\section{Hot-electron programming: limits and scaling of the logarithmic curve}

\subsection{Model and conventions}

A floating gate has capacitance $C_{CG}$ to the control gate and total capacitance $C_T$ to all terminals, so the coupling ratio is $a=C_{CG}/C_T\le 1$. During programming the terminal biases are fixed, and electrons enter the floating gate without leakage. The gate current $I_g$ is counted positive for electrons entering, and $V_{FG0}$ is the floating-gate potential at $t=0$. The model current is
\begin{equation}
I_g=I_0\exp\!\left(\frac{V_{FG}-V_{FG0}}{V_0}\right).
\end{equation}
Let $u=V_{FG0}-V_{FG}$ be the drop in potential. Charge balance gives
\begin{equation}
C_T\frac{du}{dt}=I_0e^{-u/V_0},\qquad u(0)=0 .
\end{equation}
Separating variables and integrating,
\begin{equation}
e^{u/V_0}-1=\frac{t}{t_0},\qquad t_0=\frac{C_TV_0}{I_0}.
\end{equation}

The threshold is read at the control gate, with the same other biases before and after programming. The channel is taken to turn on at a fixed $V_{FG}$. Stored electron charge of magnitude $C_Tu$ must then be offset by an extra control-gate voltage $C_Tu/C_{CG}=u/a$. Hence
\begin{equation}
\Delta V_T=\frac{V_0}{a}\ln\!\left(1+\frac{t}{t_0}\right).
\end{equation}

\subsection{Dimensional analysis}

The six quantities $\Delta V_T$, $t$, $I_0$, $V_0$, $C_T$ and $C_{CG}$ are built from three independent dimensions: voltage, time and current. They form three dimensionless groups, so
\begin{equation}
\frac{\Delta V_T}{V_0}=F(\tau,a),\qquad \tau=\frac{I_0t}{C_TV_0}=\frac{t}{t_0}.
\end{equation}
The equation for $u$ does not contain $C_{CG}$, so $u/V_0$ depends on $\tau$ alone. Since $\Delta V_T=u/a$, the function has the form $F=f(\tau)/a$. The integration supplies $f(\tau)=\ln(1+\tau)$.

\subsection{Small and large $\tau$}

For $\tau\ll1$, the expansion $\ln(1+\tau)=\tau-\tau^2/2+\dots$ gives
\begin{equation}
\Delta V_T=\frac{I_0t}{C_{CG}}\left(1-\frac{I_0t}{2C_TV_0}+\dots\right).
\end{equation}
The leading term is charging at constant current; it contains neither $V_0$ nor $C_T$.

For $\tau\gg1$, writing $\ln(1+\tau)=\ln\tau+\ln(1+1/\tau)$ gives
\begin{equation}
\Delta V_T=\frac{V_0}{a}\left(\ln\frac{t}{t_0}+\frac{t_0}{t}+\dots\right).
\end{equation}
Between $t$ and $10t$ the threshold therefore rises by
\begin{equation}
\frac{V_0}{a}\left(\ln10-\frac{9t_0}{10t}+\dots\right).
\end{equation}

\subsection{Each parameter in turn}

Vary one of $t$, $I_0$, $V_0$, $C_T$, $C_{CG}$ and hold the other four fixed. Holding $I_0$ fixed means that the initial gate current is kept the same.

\begin{itemize}
\item \textbf{$t$ and $I_0$.} Both enter $\tau$ in the numerator. Small values give the linear law, large values the logarithmic law, with the corrections above.
\item \textbf{$V_0$.} Large $V_0$ gives the linear law. For small $V_0$ the logarithmic form applies, and the shift tends to zero as $(V_0/a)\ln[I_0t/(C_TV_0)]$.
\item \textbf{$C_T$.} With $C_{CG}$ fixed, $V_0/a=C_TV_0/C_{CG}$, so $C_T$ and $V_0$ act through their product. Large $C_T$ gives the linear law. The small end stops at $C_T=C_{CG}$, where $\tau=I_0t/(C_{CG}V_0)$.
\item \textbf{$C_{CG}$.} It leaves $\tau$ unchanged and scales the shift as $1/C_{CG}$, with no correction at small $C_{CG}$. Near its upper end, $C_{CG}=C_T(1-\delta)$ gives $\Delta V_T=V_0\ln(1+\tau)\,(1+\delta+\dots)$.
\end{itemize}

\subsection{Where the crossovers lie}

The two leading laws never intersect, because $\ln\tau\le\tau-1<\tau$. The current supplies a crossover instead:
\begin{equation}
I_g=\frac{I_0}{1+t/t_0}.
\end{equation}
It has halved at $t=t_0$, that is, at $\tau=1$. At fixed $t$ the same condition reads
\begin{equation}
I_0^*=\frac{C_TV_0}{t},\qquad V_0^*=\frac{I_0t}{C_T},\qquad C_T^*=\frac{I_0t}{V_0}.
\end{equation}
$C_{CG}$ has no crossover.

For a tolerated relative error $\varepsilon$, the regimes end at the roots of
\begin{equation}
\frac{\tau_s}{\ln(1+\tau_s)}-1=\varepsilon,\qquad
\frac{\ln(1+1/\tau_l)}{\ln(1+\tau_l)}=\varepsilon .
\end{equation}
The linear law meets the tolerance for $\tau\le\tau_s$, the logarithmic law for $\tau\ge\tau_l$.

\subsection{Numbers for a NOR cell}

Take $I_0=100$ pA, $C_T=1$ fF, $V_0=0.5$ V and an assumed coupling ratio $a=0.6$. Then $t_0=5$ $\mu$s, and the late-time slope is 1.92 V per decade of time.

\begin{center}
\begin{tabular}{rrrr}
$t$ ($\mu$s) & full $\Delta V_T$ (V) & linear law (V) & logarithmic law (V)\\ \hline
1 & 0.152 & 0.167 & $-1.34$\\
10 & 0.916 & 1.67 & $0.578$\\
100 & 2.54 & 16.7 & $2.50$
\end{tabular}
\end{center}

The negative entry lies at $t<t_0$, outside the logarithmic regime. For $\varepsilon=0.1$ the linear law serves up to 1.03 $\mu$s and the logarithmic law from 25.3 $\mu$s.

The full threshold shift is compared with the linear and logarithmic laws as a function of $t$, at fixed $I_0=100$ pA, $C_T=1$ fF, $V_0=0.5$ V and $a=0.6$. The linear law rises away above the full curve at late times, while the logarithmic law approaches it from below. Vertical lines mark where each law reaches the tolerance $\varepsilon=0.1$; between them neither law meets it.

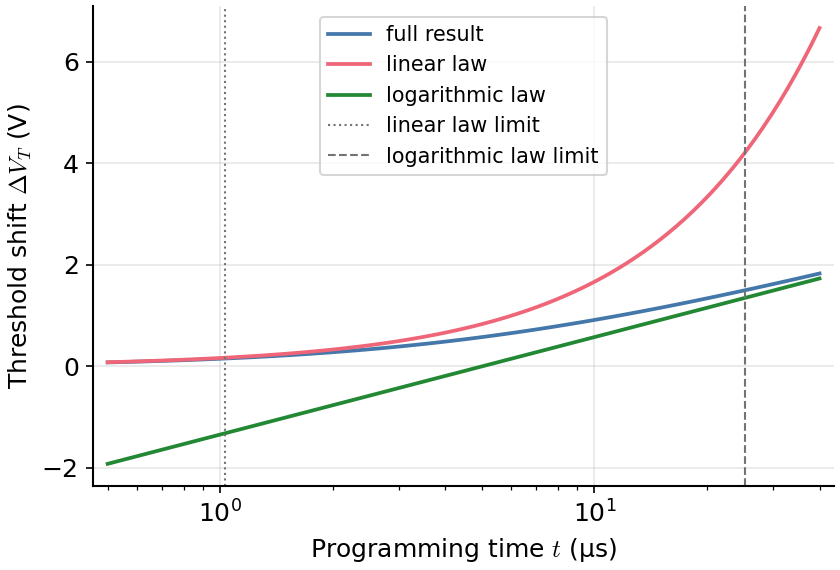

For a pulse of 10 $\mu$s the crossovers are $I_0^*=50$ pA, $V_0^*=1$ V and $C_T^*=2$ fF. Reducing $C_T$ to $C_{CG}$ at this pulse length raises $\tau$ to 3.33, still below $\tau_l=5.06$. The logarithmic law thus cannot reach the stated tolerance by that route.

Inverting the curve gives the time for a chosen shift:
\begin{equation}
t=t_0\left[\exp\!\left(\frac{a\,\Delta V_T}{V_0}\right)-1\right].
\end{equation}
A shift of 3 V takes 178 $\mu$s. Meanwhile $V_{FG}$ falls by 1.80 V, and the exponential current law is assumed over that whole interval.